# Inferring noise sources in a force-balanced micro-seismometer

**Task.** A capacitive micro-seismometer runs with its PID force feedback off and on. From three noise densities, find the damping coefficient $b$, the readout displacement noise $S_x$ and the feedback-force noise $S_f$.

## Data

The data below are made for this exercise and rounded. The proof mass is $m=$ 2.5 × 10⁻⁴ kg, the temperature is $T=$ 300 K and the natural frequency is $\omega_0/2\pi=$ 10 Hz. These three are taken as error-free.

| Loop | Frequency (Hz) | Symbol | Acceleration noise ((nm/s²)²/Hz) |
|---|---|---|---|
| off | 5 | $S_1$ | 92 |
| off | 20 | $S_2$ | 224 |
| on | 5 | $S_c$ | 143 |

Each density has an independent relative standard error of 0.02. Densities are one-sided, and each readout spectrum has been divided by the squared magnitude of the response to acceleration in the same loop state.

## Why the loop drops out

Let $x$ be the displacement relative to the frame, $a$ the frame acceleration and $y=x+n$ the readout. Time dependence is $e^{i\omega t}$ with $\omega>0$. The PID force is $-Hy$, with $H=k_p+k_i/(i\omega)+i\omega k_d$, and its driver adds a noise force $f$. With $D=\omega_0^2-\omega^2+i\omega b/m$,

$$Dx=-a+\frac{F_{th}+f-Hy}{m}.$$

Substituting $x=y-n$ and collecting $y$ gives

$$-\left(D+\frac Hm\right)y=a-\frac{F_{th}+f}{m}-Dn.$$

The left side is the input-referred signal, and its noise does not contain $H$. For a stable linear loop, mutually independent noise sources and classical thermal noise of density $4k_BTb$,

$$S_a=\frac{4k_BTb}{m^2}+|D|^2S_x+\frac{S_f}{m^2}.$$

With the loop off, the driver is disconnected and $S_f=0$. We take $b$, $T$ and $S_x$ to be the same in both loop states, and $S_x$ to be the same at both frequencies.

## Inversion

The two frequencies satisfy $\omega_1\omega_2=\omega_0^2$. Hence, for $j=1,2$,

$$|D(\omega_j)|^2=\omega_j^2\left[(\omega_2-\omega_1)^2+\gamma^2\right],\qquad \gamma=\frac bm.$$

The loop-off densities are therefore linear in $\omega_j^2$. With $r=(\omega_1/\omega_2)^2$, their intercept and slope give

$$b=\frac{m^2}{4k_BT}\,\frac{S_1-rS_2}{1-r},$$

$$S_x=\frac{S_2-S_1}{(\omega_2^2-\omega_1^2)\left[(\omega_2-\omega_1)^2+\gamma^2\right]}.$$

At $\omega_1$, the loop-on and loop-off densities differ by the driver term:

$$S_f=m^2(S_c-S_1).$$

Frequency $\omega/2\pi$ is varied in the plot of the loop-off noise and its two terms, with $m=$ 2.5 × 10⁻⁴ kg, $T=$ 300 K, $\omega_0/2\pi=$ 10 Hz and the inferred $b=$ 3.14 × 10⁻⁴ kg/s and $S_x=$ 1.00 × 10⁻²⁴ m²/Hz held fixed across the range. The thermal term is flat and dominates at 5 Hz, while the readout term nearly vanishes around the natural frequency and is the larger one at 20 Hz. The loop-on point lies above the loop-off curve by the driver term $S_f/m^2$.

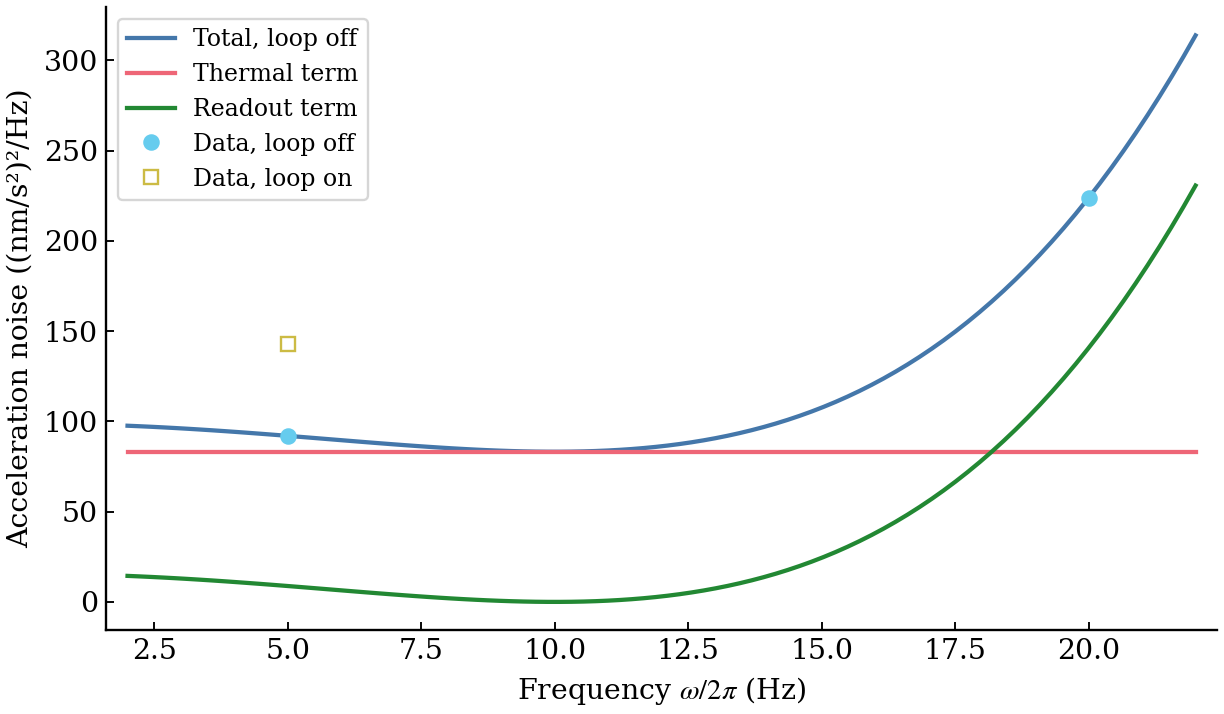

## Error propagation

Let $\sigma_1,\sigma_2,\sigma_c$ be the standard errors of the three densities. Since $b$ and $S_f$ are linear in the data,

$$\sigma_b=\frac{m^2}{4k_BT}\,\frac{\sqrt{\sigma_1^2+r^2\sigma_2^2}}{1-r},\qquad \sigma_{S_f}=m^2\sqrt{\sigma_1^2+\sigma_c^2}.$$

For $S_x$, the error in $\gamma$ comes from the same $S_1$ and $S_2$, so we differentiate before adding squares. With $\eta=2\gamma^2/[(\omega_2-\omega_1)^2+\gamma^2]$, to first order,

$$\frac{\delta S_x}{S_x}=\frac{\delta S_2-\delta S_1}{S_2-S_1}-\eta\,\frac{\delta S_1-r\,\delta S_2}{S_1-rS_2}.$$

Collecting the coefficients of each independent error gives

$$\frac{\sigma_{S_x}}{S_x}=\sqrt{c_1^2\sigma_1^2+c_2^2\sigma_2^2},$$

$$c_1=\frac1{S_2-S_1}+\frac{\eta}{S_1-rS_2},\qquad c_2=\frac1{S_2-S_1}+\frac{\eta r}{S_1-rS_2}.$$

## Answer

| Parameter | Value | Standard error | Unit |
|---|---|---|---|
| $b$ | 3.14 × 10⁻⁴ | 7.5 × 10⁻⁶ | kg/s |
| $S_x$ | 1.00 × 10⁻²⁴ | 3.7 × 10⁻²⁶ | m²/Hz |
| $S_f$ | 3.19 × 10⁻²⁴ | 2.1 × 10⁻²⁵ | N²/Hz |